\section*{Mean vibrational energy left by a short-lived resonance}

\subsection*{1. Premises and conventions}

System: one stretch mode of an adsorbed molecule, one electronic resonance, one continuum of metal states. For CO on Cu(111) the mode is the C--O stretch and the resonance is an electron in the $2\pi^*$ orbital.

\begin{enumerate}
\item The mode is harmonic, with coordinate $x$, momentum $p$, mass $m$, force constant $k$ and angular frequency $\omega=\sqrt{k/m}$. It is not coupled to other modes.
\item Occupying the resonance moves the minimum from $x=0$ to $x=d$. It leaves $k$ and $m$ unchanged.
\item At $t=0$ the resonance is filled suddenly. The mode is then in the ground state $|0\rangle$ of the unshifted oscillator.
\item The electron leaves into continuum states $|\varepsilon\rangle$ that are all empty. Their density $\rho$ and their real coupling $v$ to the resonance depend neither on $\varepsilon$ nor on $x$, and $\varepsilon$ runs from $-\infty$ to $\infty$.
\item There is one excitation, and the electron that has left does not act on the mode.
\end{enumerate}

The two vibrational Hamiltonians are
\begin{equation}
H_0=\frac{p^2}{2m}+\frac{kx^2}{2},\qquad
H_1=E_r+\frac{p^2}{2m}+\frac{k(x-d)^2}{2},
\label{eq:H}
\end{equation}
where $E_r$ is the electronic energy at the shifted minimum. The eigenstates of $H_0$ are $|n\rangle$, with energies $E_n=\hbar\omega(n+\tfrac12)$.

Wanted: the mean of $H_0-\tfrac12\hbar\omega$ after the electron has left. Call it $\Delta E$. The lifetime $\tau$ is the time in which the resonance population falls by a factor $e$.

\subsection*{2. Exponential decay from the flat continuum}

Normalise the continuum by $\langle\varepsilon|\varepsilon'\rangle=\delta(\varepsilon-\varepsilon')/\rho$ and write the full state as
\begin{equation}
|\Psi(t)\rangle=|r\rangle|\chi(t)\rangle+\int d\varepsilon\,\rho\,|\varepsilon\rangle|\phi_\varepsilon(t)\rangle .
\end{equation}
Here $|\chi\rangle$ and $|\phi_\varepsilon\rangle$ are vibrational states. The Schr\"odinger equation gives
\begin{align}
i\hbar\,\partial_t|\chi\rangle&=H_1|\chi\rangle+v\int d\varepsilon\,\rho\,|\phi_\varepsilon\rangle,\label{eq:chi}\\
i\hbar\,\partial_t|\phi_\varepsilon\rangle&=(H_0+\varepsilon)|\phi_\varepsilon\rangle+v|\chi\rangle,
\end{align}
with $|\chi(0)\rangle=|0\rangle$ and $|\phi_\varepsilon(0)\rangle=0$. Integrate the second equation:
\begin{equation}
|\phi_\varepsilon(t)\rangle=-\frac{iv}{\hbar}\int_0^t dt'\,e^{-i(H_0+\varepsilon)(t-t')/\hbar}|\chi(t')\rangle .
\label{eq:phi}
\end{equation}

Insert this into \eqref{eq:chi}. The energy integral is taken as the limit $W\to\infty$ of a band $|\varepsilon|<W$. With $u=t-t'$,
\begin{equation}
\int_{-W}^{W}d\varepsilon\,e^{-i\varepsilon u/\hbar}=\frac{2\hbar\sin(Wu/\hbar)}{u},
\qquad
\int_0^\infty du\,\frac{2\hbar\sin(Wu/\hbar)}{u}=\pi\hbar .
\end{equation}
As $W\to\infty$ the weight gathers at $u=0$. For a smooth function $f$ the kernel therefore yields $\pi\hbar f(0)$ when integrated over $0<u<t$. The factor $e^{-iH_0u/\hbar}$ becomes unity there, so
\begin{equation}
i\hbar\,\partial_t|\chi\rangle=\left(H_1-i\pi\rho v^2\right)|\chi\rangle .
\end{equation}
The solution is
\begin{equation}
|\chi(t)\rangle=e^{-t/2\tau}|\psi(t)\rangle,\qquad
|\psi(t)\rangle=e^{-iH_1t/\hbar}|0\rangle,\qquad
\frac1\tau=\frac{2\pi\rho v^2}{\hbar}.
\label{eq:tau}
\end{equation}
The population $\langle\chi|\chi\rangle=e^{-t/\tau}$ confirms that $\tau$ is the lifetime defined above.

\subsection*{3. Why probabilities are averaged over residence time}

The probability that $n$ quanta remain is the sum over all final electron energies,
\begin{equation}
P_n=\int d\varepsilon\,\rho\,\left|\langle n|\phi_\varepsilon(\infty)\rangle\right|^2 .
\end{equation}
From \eqref{eq:phi}, apart from a phase factor,
\begin{equation}
\langle n|\phi_\varepsilon(\infty)\rangle\;\to\;\frac v\hbar\int_0^\infty dt\,e^{i\varepsilon t/\hbar}g_n(t),
\qquad
g_n(t)=e^{iE_nt/\hbar}e^{-t/2\tau}\langle n|\psi(t)\rangle .
\end{equation}
This is a Fourier integral in $\varepsilon/\hbar$. Parseval's theorem for the square-integrable $g_n$ reads
\begin{equation}
\int_{-\infty}^{\infty}d\varepsilon\left|\int_0^\infty dt\,e^{i\varepsilon t/\hbar}g_n(t)\right|^2
=2\pi\hbar\int_0^\infty dt\,|g_n(t)|^2 .
\end{equation}
With $\tau$ from \eqref{eq:tau},
\begin{equation}
P_n=\int_0^\infty\frac{dt}{\tau}\,e^{-t/\tau}\,|\langle n|\psi(t)\rangle|^2 .
\label{eq:Pn}
\end{equation}

Amplitudes for different departure times interfere at a fixed $\varepsilon$. The interference cancels in the sum over $\varepsilon$. What remains is a classical average over the residence time $t$, with density $e^{-t/\tau}/\tau$.

\subsection*{4. Motion on the shifted potential}

Use the ladder operators of $H_0$:
\begin{equation}
x=\sqrt{\frac{\hbar}{2m\omega}}\,(a+a^\dagger),\qquad [a,a^\dagger]=1,\qquad
S=\frac{kd^2}{2\hbar\omega}.
\end{equation}
$S$ is the relaxation energy $kd^2/2$ in units of $\hbar\omega$. Take $d>0$; reversing the sign of $x$ covers $d<0$. Expanding the square in \eqref{eq:H} gives
\begin{equation}
H_1=E_r+\hbar\omega\left[a^\dagger a+\tfrac12-\sqrt S\,(a+a^\dagger)+S\right],
\end{equation}
because $kd\sqrt{\hbar/(2m\omega)}=\hbar\omega\sqrt S$.

In the Heisenberg picture,
\begin{equation}
\dot a=\frac{i}{\hbar}[H_1,a]=-i\omega\,(a-\sqrt S),
\qquad
a(t)=\sqrt S+(a-\sqrt S)\,e^{-i\omega t}.
\end{equation}
Let $a(t)$ act on $|0\rangle$, where $a|0\rangle=0$. Back in the Schr\"odinger picture this says
\begin{equation}
a|\psi(t)\rangle=\alpha(t)|\psi(t)\rangle,\qquad
\alpha(t)=\sqrt S\left(1-e^{-i\omega t}\right).
\end{equation}
So $|\psi(t)\rangle$ is a coherent state of the unshifted oscillator. Its components $c_n=\langle n|\psi\rangle$ obey $\sqrt{n+1}\,c_{n+1}=\alpha c_n$. Iteration and normalisation give a Poisson distribution:
\begin{equation}
|\langle n|\psi(t)\rangle|^2=e^{-\lambda}\frac{\lambda^n}{n!},\qquad
\lambda(t)=|\alpha(t)|^2=2S(1-\cos\omega t).
\label{eq:poisson}
\end{equation}

The mean number of quanta is $\lambda$. If the electron leaves at time $t$, the energy added is
\begin{equation}
\epsilon(t)=\hbar\omega\lambda(t)=kd^2(1-\cos\omega t).
\label{eq:et}
\end{equation}

\textbf{Second route.} From \eqref{eq:H},
\begin{equation}
H_0=H_1-E_r-\frac{kd^2}{2}+kd\,x .
\end{equation}
In $|\psi(t)\rangle$ the mean of $H_1$ is conserved. The mean of $H_0$ therefore rises by $kd\,\langle x\rangle_t$, since $\langle x\rangle_0=0$. Ehrenfest's theorem gives $\partial_t^2\langle x\rangle=-\omega^2(\langle x\rangle-d)$, with zero initial position and velocity. Hence $\langle x\rangle_t=d(1-\cos\omega t)$, and \eqref{eq:et} follows again. The energy gained equals the fall of the mean vertical gap $\langle H_1-H_0\rangle$ during the stay on the resonance.

\subsection*{5. Average over the lifetime}

Multiply \eqref{eq:Pn} by $n\hbar\omega$ and sum over $n$. All terms are non-negative, so sum and integral may be exchanged:
\begin{equation}
\Delta E=\int_0^\infty\frac{dt}{\tau}\,e^{-t/\tau}\,\epsilon(t)
=kd^2\left[1-C(\omega\tau)\right],\qquad
C(b)=\int_0^\infty ds\,e^{-s}\cos bs ,
\end{equation}
with $s=t/\tau$. Integrate by parts twice:
\begin{equation}
C(b)=1-b\int_0^\infty ds\,e^{-s}\sin bs=1-b^2C(b)
\quad\Rightarrow\quad C(b)=\frac1{1+b^2}.
\end{equation}
Therefore
\begin{equation}
\boxed{\;\Delta E=kd^2\,\frac{(\omega\tau)^2}{1+(\omega\tau)^2}\;}
\label{eq:result}
\end{equation}
This holds under premises 1--5. The zero-point energy $\tfrac12\hbar\omega$ is not part of $\Delta E$.

\subsection*{6. Consequences}

\textbf{Short life.} For $\omega\tau\to0$ the leading term is
\begin{equation}
\Delta E\to kd^2(\omega\tau)^2=\frac{(kd\tau)^2}{m}.
\end{equation}
Reading: the force $kd$ acts for a time $t$ and leaves the kinetic energy $(kdt)^2/2m$. The exponential density has $\langle t^2\rangle=2\tau^2$, which cancels the $\tfrac12$.

\textbf{Long life.} For $\omega\tau\to\infty$, $\Delta E\to kd^2$. This is twice the relaxation energy $kd^2/2$. At the moment of return the mode carries on average $kd^2/2$ of potential energy from the displaced centre and $kd^2/2$ from the oscillation about it.

\textbf{Sensitivity to lifetime.} At fixed $k$, $d$ and $\omega$,
\begin{equation}
\frac{d\ln\Delta E}{d\ln\tau}=\frac{2}{1+(\omega\tau)^2}.
\label{eq:sens}
\end{equation}
The exponent falls from 2 to 0 as $\omega\tau$ grows, and equals 1 at $\omega\tau=1$. There $\Delta E$ is half its long-life limit.

\textbf{Mass.} Put $\omega^2=k/m$ into \eqref{eq:result}:
\begin{equation}
\Delta E=\frac{k^2d^2\tau^2}{m+k\tau^2}.
\end{equation}
At fixed $k$, $d$ and $\tau$ a heavier isotope takes up less energy.

\subsection*{7. Spread about the mean}

For a fixed residence time the Poisson law gives $\langle n^2\rangle=\lambda+\lambda^2$. Averaging over $t$, written with a bar,
\begin{equation}
\mathrm{var}(n)=\bar\lambda+\overline{\lambda^2}-\bar\lambda^2 .
\end{equation}
Write $b=\omega\tau$. The mean is $\bar\lambda=\bar n=\Delta E/\hbar\omega=2Sb^2/(1+b^2)$. For the square use
\begin{equation}
(1-\cos bs)^2=\tfrac32-2\cos bs+\tfrac12\cos 2bs .
\end{equation}
The integral $C$ then gives
\begin{equation}
\overline{\lambda^2}=4S^2\left[\frac32-\frac{2}{1+b^2}+\frac{1}{2(1+4b^2)}\right]
=\frac{24S^2b^4}{(1+b^2)(1+4b^2)} .
\end{equation}
Subtract $\bar\lambda^2$:
\begin{equation}
\mathrm{var}(n)=\bar n+\frac{4S^2b^4(5+2b^2)}{(1+b^2)^2(1+4b^2)} .
\label{eq:var}
\end{equation}
The second term is positive for $S,b>0$. The random residence time thus makes the distribution broader than a Poisson distribution of the same mean. The standard deviation of the added energy is $\sigma_E=\hbar\omega\sqrt{\mathrm{var}(n)}$.

The probability that no quantum remains follows from \eqref{eq:Pn} and \eqref{eq:poisson}:
\begin{equation}
P_0=\int_0^\infty ds\,\exp\left[-s-2S(1-\cos bs)\right].
\label{eq:P0}
\end{equation}

\subsection*{8. Numerical illustration: model C--O stretch on Cu(111)}

The coordinate $x$ is the change of the C--O bond length, and the bond to the surface is left out of the mode. The mass is then the reduced mass of the two atoms. Inputs:
\begin{itemize}
\item atomic masses 12 amu and 16 amu;
\item assumed wavenumber $\tilde\nu=$ 2000 cm$^{-1}$, with $\omega=2\pi c\tilde\nu$;
\item assumed shift $d=$ 0.05 \AA;
\item assumed $2\pi^*$ lifetime $\tau=$ 2 fs.
\end{itemize}

Mode constants:
\begin{align}
m&=\frac{m_{\mathrm C}m_{\mathrm O}}{m_{\mathrm C}+m_{\mathrm O}}=6.86\ \mathrm{amu},\\
\hbar\omega&=248\ \mathrm{meV},\\
k&=m\omega^2=101\ \mathrm{eV/\mathring{A}^2}.
\end{align}
Dimensionless parameters: $S=$ 0.508 and $\omega\tau=$ 0.753. The long-life limit is $kd^2=$ 252 meV. The lifetime factor is
\begin{equation}
\frac{(\omega\tau)^2}{1+(\omega\tau)^2}=0.362 .
\end{equation}
Equation \eqref{eq:result} gives
\begin{equation}
\Delta E=91.3\ \mathrm{meV},\qquad \bar n=\frac{\Delta E}{\hbar\omega}=0.368.
\end{equation}

The mean is less than one quantum. Equation \eqref{eq:var} gives $\sigma_E=$ 196 meV, which exceeds the mean. Equation \eqref{eq:P0} gives $P_0=$ 0.762. This is above one half, so the most likely outcome of a single excitation is that no quantum remains. By \eqref{eq:sens}, $\Delta E$ varies locally as $\tau$ to the power 1.28.

These values belong to the model with the assumed wavenumber, shift and lifetime.

The mean added energy $\Delta E$ is plotted against the lifetime $\tau$ on logarithmic axes, with the masses, the wavenumber of 2000 cm$^{-1}$ and the shift of 0.05 \AA{} held fixed. It follows the short-life limit at small $\tau$ and levels off towards $kd^2$ at large $\tau$. The two limits cross at $\omega\tau=1$, here $\tau=$ 2.65 fs, where the full result is half of $kd^2$.

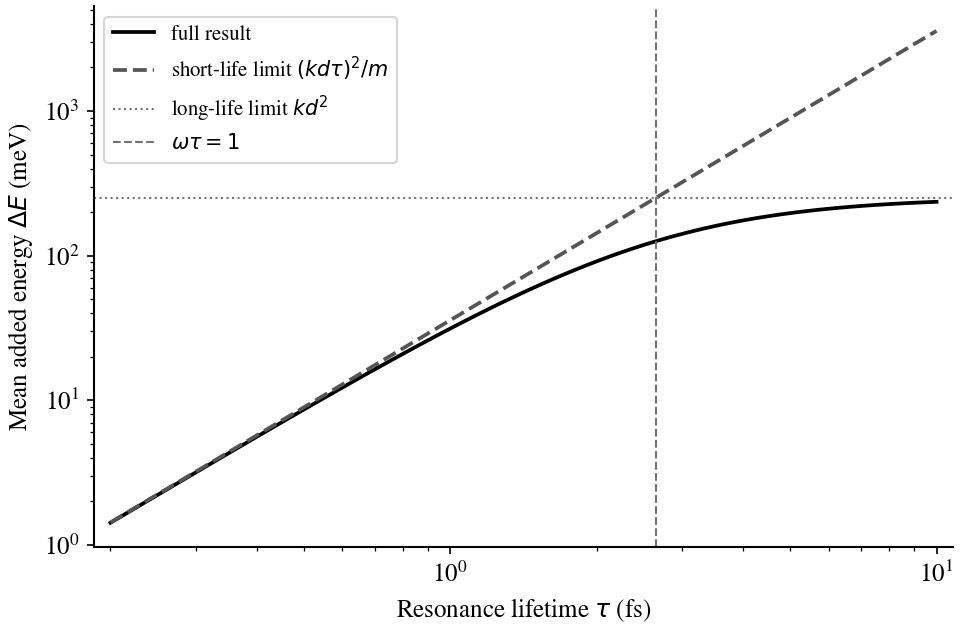

